# Choosing a Ge nanowire channel and its electron density

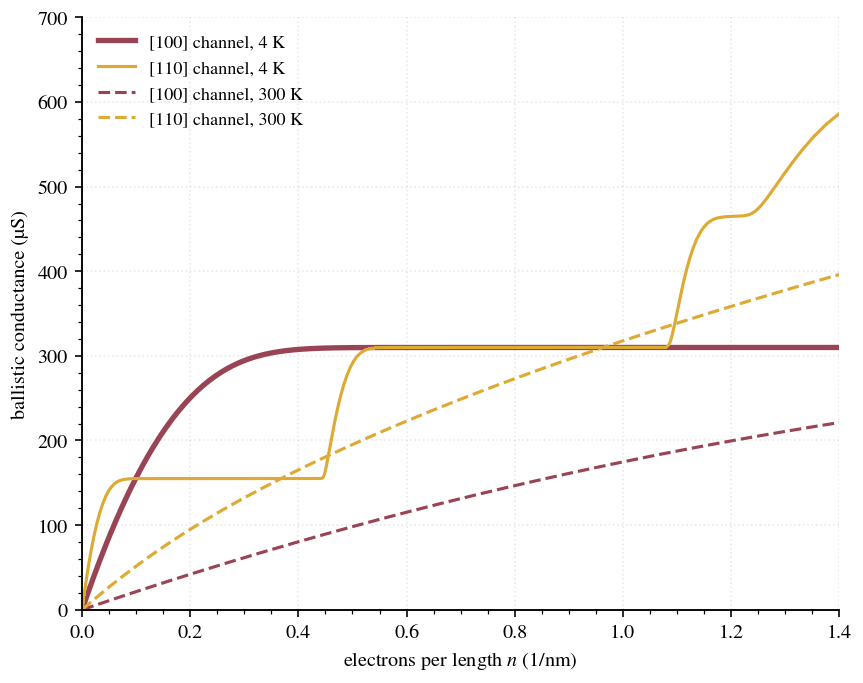

The model wire (5.5 nm × 7.0 nm, hard walls) is ballistic and has only L valleys; for [100], only the lowest subband is included.

**1. At 4 K you can afford 0.05 electrons per nm. Which channel conducts better?**

[110]: solid yellow lies above solid red. Its light mass gives few states per energy, so little charge opens its modes fully.

**2. Which density makes the 4 K conductance independent of orientation and most tolerant of drift?**

Aim for $n\approx0.8$ nm⁻¹, midway along the shared plateau. Two subbands with two valleys each match one subband with four.

**3. At 300 K you need 200 µS with the least charge. Which channel?**

Follow the 200 µS line to both dashed curves: [100] needs about 2.3 times the charge of [110]. In the dilute limit of one subband, $G/n\propto1/\sqrt{m_x}$ ($G$ conductance, $m_x$ transport mass); valley number cancels. Masses of 0.581 and 0.084 $m_0$ give 2.6.

**4. Where, below 0.6 nm⁻¹, would a [110] wire conduct better warm than cold?**

Just before the first yellow step, where dashed exceeds solid. Heat populates higher subbands, adding modes that are still closed at 4 K. At 0.42 nm⁻¹ the gain is only about 10%, so phonon scattering could erase it.

Time and hardware: a run of the calculation behind this needed 0.06 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
